# Quarter-power spread of copper along a leaky bond interface: a model with one unknown

## Geometry and premises

Two wafers carry the same porous low-k dielectric and are bonded at 200 °C. A copper pad ends at the plane $x=0$, and the bond interface runs from there to large $x$. The interface is a slab of width $\delta$ with copper diffusivity $D_i$. The dielectric above and below it has diffusivity $D$. Let $y\ge 0$ be the distance into either dielectric, measured from the slab face. Nothing varies along the pad edge, so amounts are counted per unit length of edge.

The pores enter through $D$ alone: the dielectric is treated as a uniform medium. The concentration $c$ counts copper per total volume, is continuous at the slab faces and is uniform across the slab, where it is called $c_i(x,t)$. At $t=0$ there is no copper at $x>0$. The pad holds $c_i(0,t)=c_0$, and $c_i\to 0$ at large $x$. Both dielectrics are thick enough to count as half-spaces.

Fisher's quasi-steady approximation adds three premises:

1. The slab stores no copper: what diffuses in along $x$ leaves through the faces.
2. Copper in the dielectric moves along $y$, not along $x$.
3. The leak at time $t$ is computed as if the present value of $c_i$ had been held since $t=0$.

## The leak

By premises 2 and 3, each column of dielectric at fixed $x$ is a half-space with a constant face concentration. It obeys $\partial_t c = D\,\partial_y^2 c$, with the solution

$$c(x,y,t)=c_i\,\mathrm{erfc}\!\left(\frac{y}{2\sqrt{Dt}}\right).$$

The slope of $\mathrm{erfc}(u)$ at $u=0$ is $-2/\sqrt{\pi}$, so the flux into one dielectric is

$$-D\,\partial_y c\big|_{y=0}=\frac{D\,c_i}{\sqrt{\pi D t}} .$$

There are two faces. The total leak per unit area of interface is therefore $K c_i$, with

$$K(t)=\frac{2D}{\sqrt{\pi D t}} .$$

Premise 1 turns this into a balance along the interface:

$$\delta D_i\,\frac{\partial^2 c_i}{\partial x^2}=K(t)\,c_i .$$

Time enters as a parameter, through $K$.

## One basis function

The smallest model describes the interface by a single function of $x$ with a single unknown. The balance contains $c_i$ and its second derivative. One function $f$ can satisfy it at every $x$ if $f''$ is a constant multiple of $f$. A zero constant gives a straight line and a negative one gives a sinusoid, and neither decays to zero from a nonzero value at the pad. The constant is thus positive, and the decaying function with $f(0)=1$ is an exponential:

$$c_i(x,t)=c_0\,e^{-x/\lambda}.$$

The pad has already fixed the amplitude. The one unknown is the length $\lambda$, and one equation determines it: copper entering the interface at the pad equals copper lost through both faces over the full length.

- Supply at the pad: $-\delta D_i\,\partial_x c_i|_{x=0}=\delta D_i c_0/\lambda$.
- Total leak: $K\int_0^\infty c_0 e^{-x/\lambda}\,dx=K c_0\lambda$.

The supply falls with $\lambda$ and the leak rises with it, so they are equal at one positive length. Calling it $\Lambda$,

$$\Lambda^2=\frac{\delta D_i}{K}=\frac{\delta D_i\sqrt{\pi D t}}{2D},$$

$$\boxed{\;\Lambda=\sqrt{\frac{\delta D_i}{2D}}\;(\pi D t)^{1/4}\;}$$

For any other trial length, supply divided by leak is $(\Lambda/\lambda)^2$. A profile half as long as $\Lambda$ would draw four times the copper that its faces lose.

The two square roots that make the quarter power are now separate. The depth of the dielectric profile grows as $t^{1/2}$, so the leak coefficient falls as $t^{-1/2}$. The balance of supply and leak fixes $\lambda^2$ rather than $\lambda$, which halves the exponent again.

## Numbers

The model takes an assumed width $\delta=$ 1 nm, an assumed interface diffusivity $D_i=$ 10⁻¹⁰ cm²/s and an assumed dielectric diffusivity $D=$ 10⁻¹⁵ cm²/s, all at the bonding temperature. The results belong to this model system.

After 3600 s the leak coefficient is $K=$ 5.95 × 10⁻¹⁰ cm/s, and the balance gives $\Lambda=$ 1297 nm. At this length the supply and the total leak, each divided by $c_0$, are 7.71 × 10⁻¹⁴ cm²/s and 7.71 × 10⁻¹⁴ cm²/s.

The table uses times that rise by factors of 16. Its last column is the interface concentration at a distance $X=$ 2000 nm from the pad.

| $t$ (s) | $\sqrt{Dt}$ (nm) | $\Lambda$ (nm) | $c_i(X)/c_0$ |
|---|---|---|---|
| 225 | 4.74 | 648.4 | 0.0457 |
| 3600 | 19.0 | 1297 | 0.214 |
| 57600 | 75.9 | 2593 | 0.462 |

Each step multiplies the depth in the dielectric by 4 and the length along the interface by 2.

## Comparison with the general statement

The general statement allows any profile along the interface, not one chosen function. At fixed $t$ the balance is a linear equation of second order in $x$, and its full solution is

$$c_i=A\,e^{-x/\Lambda}+B\,e^{x/\Lambda},\qquad \frac{1}{\Lambda^2}=\frac{K}{\delta D_i}.$$

Decay at large $x$ requires $B=0$, and the pad requires $A=c_0$. This is the one-function model, with the same $\Lambda$. The agreement holds at every $x$ and $t>0$, although the model imposed just the overall balance. The reason is that for the exponential the local mismatch is

$$\delta D_i\,c_i''-Kc_i=\left(\frac{\delta D_i}{\lambda^2}-K\right)c_0e^{-x/\lambda},$$

whose bracket does not depend on $x$. When its integral vanishes, it vanishes everywhere. Further basis functions would receive zero weight.

The comparison also shows what a profile can reveal. The width and the interface diffusivity enter as a product, and

$$\delta D_i=2\Lambda^2\sqrt{\frac{D}{\pi t}} .$$

Suppose that a made-up profile, taken after 3600 s, falls by a factor $e$ over 900 nm. With the assumed $D$ it gives $\delta D_i=$ 4.82 × 10⁻¹⁸ cm³/s. It does not give $\delta$ and $D_i$ separately.

## The three premises tested on the solution

**Storage in the slab.** Since $\Lambda\propto t^{1/4}$, the solution has $\partial_t c_i=(x/\Lambda)\,c_i/(4t)$. The neglected storage $\delta\,\partial_t c_i$, divided by the leak $Kc_i$, is

$$\frac{x}{\Lambda}\,\frac{\sqrt{\pi}\,\delta}{8\sqrt{Dt}} .$$

At $x=\Lambda$ and 3600 s this is 0.0117.

**Motion along $x$ in the dielectric.** A column contains $\int_0^\infty c\,dy=2c_i\sqrt{Dt/\pi}$ per unit area. Diffusion along $x$ would add copper to it at the rate $D/\Lambda^2$ times this content. Divided by the leak through one face, the rate is

$$\frac{2Dt}{\Lambda^2},$$

which is 4.28 × 10⁻⁴ at the same time. Both ratios are below one fiftieth here.

**History of the leak.** Premise 3 can be removed while premises 1 and 2 are kept. Let $\hat c(p)=\int_0^\infty c\,e^{-pt}dt$ with $p>0$. In an initially empty half-space $p\hat c=D\,\partial_y^2\hat c$, so $\hat c=\hat c_i\,e^{-y\sqrt{p/D}}$, and the transformed flux into one dielectric is $\sqrt{Dp}\,\hat c_i$. The balance becomes

$$\delta D_i\,\frac{\partial^2\hat c_i}{\partial x^2}=2\sqrt{Dp}\;\hat c_i,\qquad \hat c_i(0,p)=\frac{c_0}{p},$$

with the decaying solution

$$\hat c_i=\frac{c_0}{p}\,e^{-qx},\qquad q=\sqrt{\frac{2}{\delta D_i}}\,(Dp)^{1/4}.$$

For any $m>0$, the function $c_i(mx,m^4t)$ has the transform $m^{-4}\hat c_i(mx,p/m^4)$, which equals $\hat c_i(x,p)$. Hence $c_i$ depends on $x$ and $t$ through $x/t^{1/4}$ alone. The quarter power survives the removal of premise 3.

The prefactor changes. Define a mean length by $L=\int_0^\infty (c_i/c_0)\,dx$, which equals $\Lambda$ for Fisher's exponential. With the full history its transform is

$$\hat L=\frac{1}{pq}=\sqrt{\frac{\delta D_i}{2}}\,D^{-1/4}\,p^{-5/4}.$$

The transform of $t^{1/4}$ is $\Gamma(5/4)\,p^{-5/4}$, so

$$L=\frac{1}{\Gamma(5/4)}\sqrt{\frac{\delta D_i}{2}}\left(\frac{t}{D}\right)^{1/4},\qquad \frac{L}{\Lambda}=\frac{1}{\pi^{1/4}\,\Gamma(5/4)} .$$

The ratio is 0.829, whatever the values of $\delta$, $D_i$, $D$ and $t$. In the model system the mean length after 3600 s is 1075 nm, against Fisher's 1297 nm. The quarter power thus follows from premises 1 and 2 with half-space leakage, while the pure exponential and the factor $\pi^{1/4}$ in $\Lambda$ come with premise 3.

The plot below compares Fisher's exponential with the full-history profile, obtained by numerically inverting $\hat c_i$; with distance measured in $\Lambda$, each curve holds for every $t>0$ and all values of $\delta$, $D_i$ and $D$. The full-history curve starts from the same pad value but lies below the exponential along the interface. The area under each complete profile is its mean length in units of $\Lambda$, which is 1 for Fisher and 0.829 with the full history.

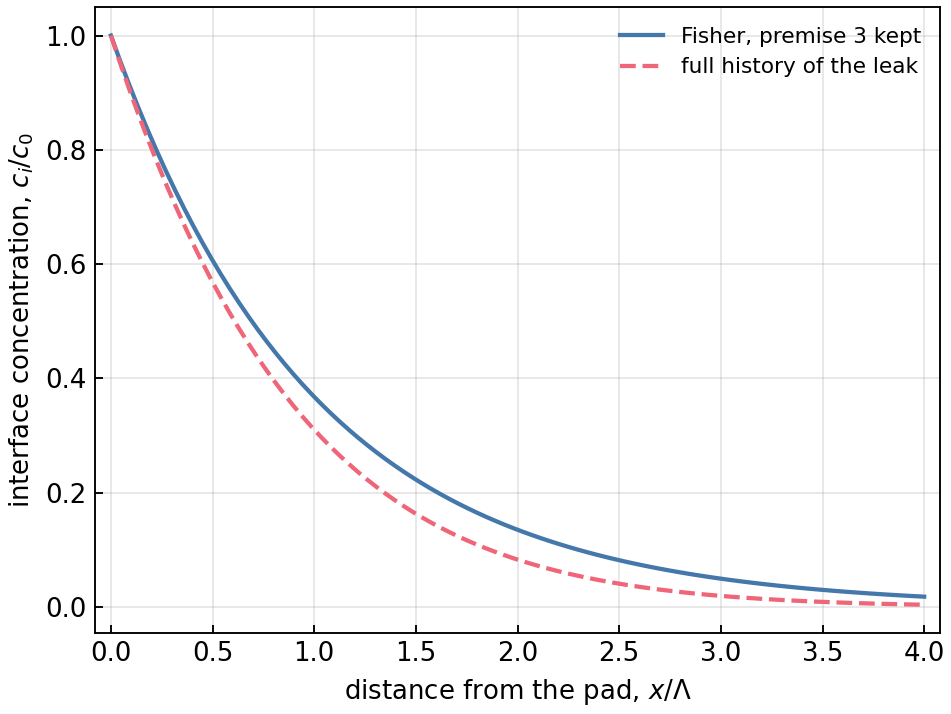

